Dear colleague,

The voltage available to heat electrons at the gap of your split-gate cell is the drain voltage minus two losses: the drop along the storage channel and the overdrive of the select gate. Here is how they scale, with numbers for a cell 40 nm wide.

## The gap potential

Take an n-channel cell with grounded source, select channel, gap, storage channel and drain in series. Both channels obey the gradual-channel approximation, with drift at constant mobility and thresholds independent of the channel potential. They carry the same steady current $I>0$. The storage overdrive $U_F$ is the storage-gate voltage minus its threshold, referred to ground, and I treat it as independent of the drain voltage $V_D$.

Let the storage channel have width $W$, length $L_F$, mobility $\mu$ and gate capacitance per area $C_F$. At a position $y$ where its potential is $V$,

$$I=\mu C_FW\,(U_F-V)\,\frac{dV}{dy}.\tag{1}$$

In triode, $V_D<U_F$, integration from the storage-side edge of the gap to the drain gives

$$I=\frac{k_F}{2}\left[(U_F-V_{\rm gap})^2-(U_F-V_D)^2\right],\qquad k_F=\frac{\mu C_FW}{L_F}.$$

An inverted channel requires $V_{\rm gap}<U_F$, which selects the root

$$V_{\rm gap}=U_F-\sqrt{(U_F-V_D)^2+2I/k_F}.\tag{2}$$

The saturated select channel, with overdrive $U_S$, sets $I=k_SU_S^2/2$ and pinches off at potential $U_S$. The voltage available between that point and the storage channel is therefore $V_{\rm av}=V_{\rm gap}-U_S$. The premises require $V_D<U_F$ and $V_{\rm av}\ge0$.

## Dimensional analysis

The four inputs $U_F$, $V_D$, $I$ and $k_F$ involve two dimensions, voltage and current, so they form two dimensionless groups. Equation (1) is also unchanged when $U_F$ and all channel potentials shift together. The drop $\Delta=V_D-V_{\rm gap}$ thus depends on two voltages,

$$H=U_F-V_D,\qquad S=\sqrt{2I/k_F},$$

the headroom at the drain and the overdrive at which the storage channel would saturate at current $I$. In units of $H$, one group remains:

$$\frac{\Delta}{H}=\sqrt{1+x}-1,\qquad x=\frac{S^2}{H^2}=\frac{2I}{k_FH^2}.\tag{3}$$

## Small and large regimes

**Small $x$** means low current, large $k_F$ or large headroom. The binomial series of (3), convergent for $x<1$, gives

$$V_{\rm gap}=V_D-\frac{I}{k_FH}+\frac{I^2}{2k_F^2H^3}+\dots\tag{4}$$

To first order the storage channel is a resistor $R_F=1/(k_FH)$. The correction reduces the drop by the fraction $x/4$, because the electron density rises from the drain toward the gap. For large $U_F$ at fixed $V_D$, expanding $1/H$ gives

$$V_{\rm gap}=V_D-\frac{I}{k_FU_F}\left(1+\frac{V_D}{U_F}\right)+O(U_F^{-3}).$$

**Large $x$** means high current, small $k_F$ or small headroom. The expansion in $1/x$, convergent for $x>1$, gives

$$V_{\rm gap}=U_F-S-\frac{H^2}{2S}+O(H^4/S^3).\tag{5}$$

The drain voltage has left the leading term. As $V_D$ rises to $U_F$, the gap potential approaches the ceiling $U_F-S$ with zero slope. If instead stored electrons lower $U_F$ toward a fixed $V_D$, the same series reads $V_{\rm gap}=V_D-S+H-H^2/(2S)+\dots$, and the triode range ends at $V_D-S$.

## The crossover

Differentiating (2) and (3) gives three sensitivities:

$$g=\frac{\partial V_{\rm gap}}{\partial V_D}=\frac1{\sqrt{1+x}},\qquad \frac{\partial V_{\rm gap}}{\partial U_F}=1-g,\qquad n=\frac{\partial\ln\Delta}{\partial\ln I}=\frac{1+g}{2}.$$

With growing $x$, control of the gap passes from the drain to the storage gate, and the exponent $n$ falls from 1 to 1/2. I define the crossover by equal control, $g=1/2$. It lies at $x=3$, where $n=3/4$ and $\Delta=H$. Varying one parameter at a time, you reach it at

$$I_\times=\tfrac32k_FH^2,\qquad k_{F\times}=\frac{2I}{3H^2},\qquad H_\times=\frac{S}{\sqrt3}.$$

## Where select saturation ends

For $U_S<U_F$, the condition $V_{\rm av}\ge0$ becomes

$$H^2+S^2\le(U_F-U_S)^2.\tag{6}$$

The crossover therefore lies within the allowed range if $V_D\ge(U_F+U_S)/2$. At fixed $I$ and $U_S<V_D$, the smallest allowed $k_F$ is $2I/[(U_F-U_S)^2-H^2]$.

**Low drain voltage.** For $S<U_F-U_S$, equality in (6) gives

$$V_{D,\min}=U_F-\sqrt{(U_F-U_S)^2-S^2}.$$

At a small distance $\delta=V_D-V_{D,\min}$ above it, the Taylor series of (2) yields

$$V_{\rm av}=\frac{U_F-V_{D,\min}}{U_F-U_S}\,\delta-\frac{S^2\delta^2}{2(U_F-U_S)^3}+\dots$$

**High current.** Put $r=k_S/k_F$, so that $S^2=rU_S^2$, and $P=U_F^2-H^2$. Equality in (6) is then a quadratic equation for $U_S$, whose root below $U_F$ gives

$$U_{S,\max}=\frac{P}{U_F+\sqrt{H^2+rP}},\qquad I_{\max}=\tfrac12k_SU_{S,\max}^2.$$

For $rP\ll H^2$, $U_{S,\max}\simeq V_D[1-rV_D/(2H)]$, so the select channel sets the limit. For $rP\gg U_F^2$, $I_{\max}\simeq\tfrac12k_FP\,[1-2U_F/\sqrt{rP}]$, so the storage channel sets it.

## Narrowing the cell

Let both channels share the width $W$, so that $k_F$ and $k_S$ are proportional to it and $r$ is fixed. At fixed $U_S$, the group $x=rU_S^2/H^2$ does not change: narrowing lowers the current and leaves $V_{\rm av}$ as it was.

At fixed $I$, both losses grow. The overdrive $U_S$ scales as $W^{-1/2}$, while $\Delta$ passes from $W^{-1}$ to $W^{-1/2}$ around the width $W_\times=Wx/3$. The losses are equal when $(H+U_S)^2=H^2+rU_S^2$, that is, at $U_S=2H/(r-1)$ for $r>1$. Above this overdrive $\Delta$ is the larger loss. For $r\le1$, $\Delta<S\le U_S$ at every width.

## Numbers for the narrow cell

Take $U_F=$ 5 V, $V_D=$ 4.5 V and $I=$ 2 µA. For a model cell I assume $\mu=$ 100 cm²/(V s), $L_F=$ 120 nm, $r=$ 5, and a dielectric of thickness $t=$ 12 nm and relative permittivity $\varepsilon_r=$ 4, with $C_F=\varepsilon_r\varepsilon_0/t$. The results belong to this model, in which the reduction of $k_F$ comes from the width.

| $W$ (nm) | $k_F$ (µA/V²) | $x$ | $g$ | $\Delta$ (V) | $V_{\rm gap}$ (V) | $V_{\rm av}$ (V) |
|---|---|---|---|---|---|---|
| 160 | 39.4 | 0.407 | 0.843 | 0.093 | 4.41 | 4.26 |
| 80 | 19.7 | 0.813 | 0.743 | 0.173 | 4.33 | 4.13 |
| 40 | 9.84 | 1.63 | 0.617 | 0.310 | 4.19 | 3.90 |
| 20 | 4.92 | 3.25 | 0.485 | 0.531 | 3.97 | 3.57 |

The 40 nm cell lies between $x=1$ and $x=3$, outside the convergence range of (4) but short of the crossover. The resistor term $IR_F=$ 0.407 V overestimates its drop by 31%, and the three terms of (5) overestimate it by 7.5%. The crossover lies at a width of 21.7 nm, a current of 3.69 µA or a headroom of 0.368 V.

The passage from the small-$x$ series (4) to the large-$x$ series (5) shows when the drop $\Delta$ is plotted against the width at fixed $I=$ 2 µA and $H=$ 0.500 V. The full result (3) approaches the resistor term $IR_F$ in wide cells and the three terms of (5) in narrow ones, and it reaches $\Delta=H$ at the crossover width of 21.7 nm. Both approximations lie above it throughout, and at 40 nm the large-$x$ form is already the closer one.

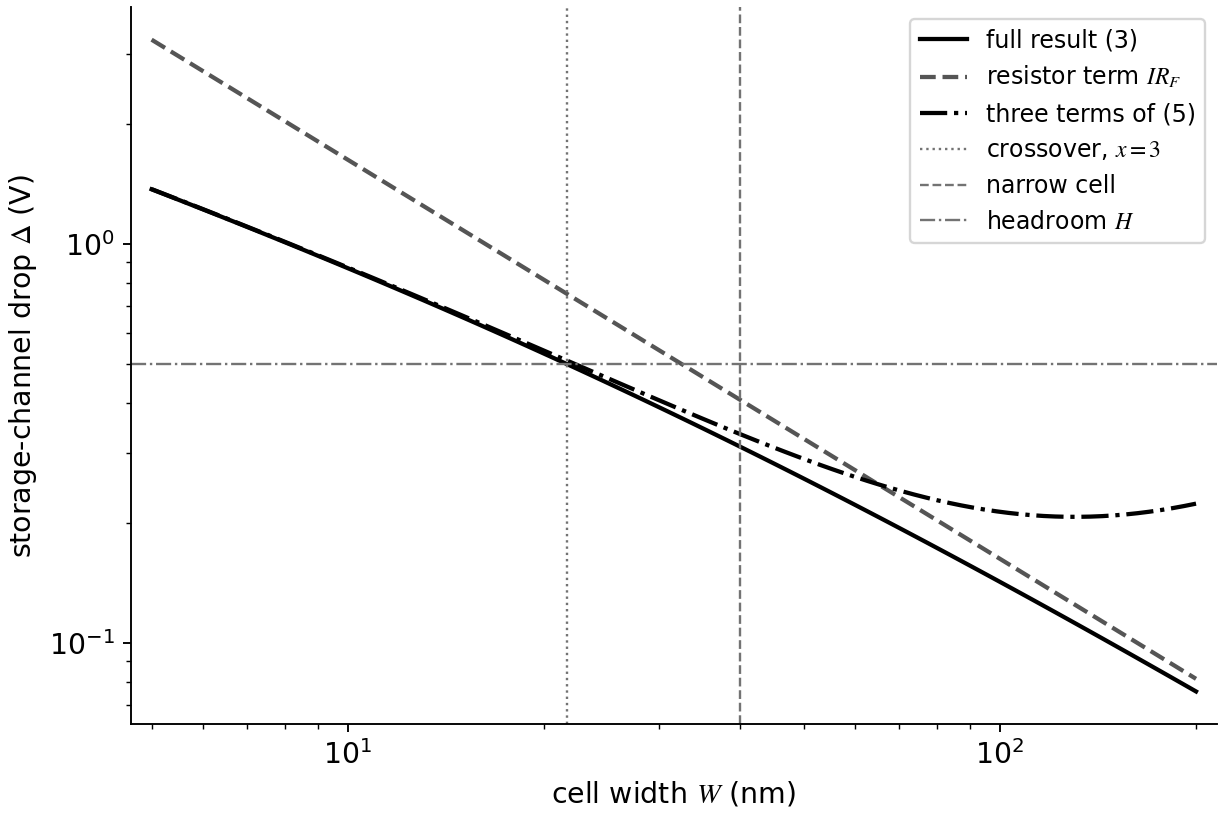

Narrowing from 160 to 40 nm at this current costs 0.360 V of available voltage, and $\Delta$ then exceeds $U_S=$ 0.285 V. Spending the whole headroom of 0.500 V on a higher drain voltage recovers 0.173 V. Select saturation ends at $V_{D,\min}=$ 0.328 V or at $I_{\max}=$ 57.9 µA.

## A finite drift velocity

Finally, replace constant mobility in the storage channel by the velocity law $v=\mu E/(1+\mu E/v_s)$, with $E=dV/dy$ and limiting velocity $v_s$. Rearranging $I=WC_F(U_F-V)v$ reproduces (1) with $U_F$ replaced by $U_F-H_v$, where $H_v=I/(WC_Fv_s)$. For $H_v<H$ the drop becomes

$$\Delta_v=\sqrt{(H-H_v)^2+S^2}-(H-H_v).$$

The new group is $H_v/H$. When it is small, $\Delta_v\simeq\Delta+(1-g)H_v$; as it approaches 1, $\Delta_v$ approaches $S$.

An assumed $v_s=$ 10⁷ cm/s gives $H_v=$ 0.169 V in the 40 nm cell. The drop rises to 0.388 V and the gap potential falls to 4.11 V. Under this law the triode range ends at $I=WC_Fv_sH=$ 5.90 µA, below the $I_{\max}$ found above, so with rising current the storage channel leaves triode before the select channel leaves saturation.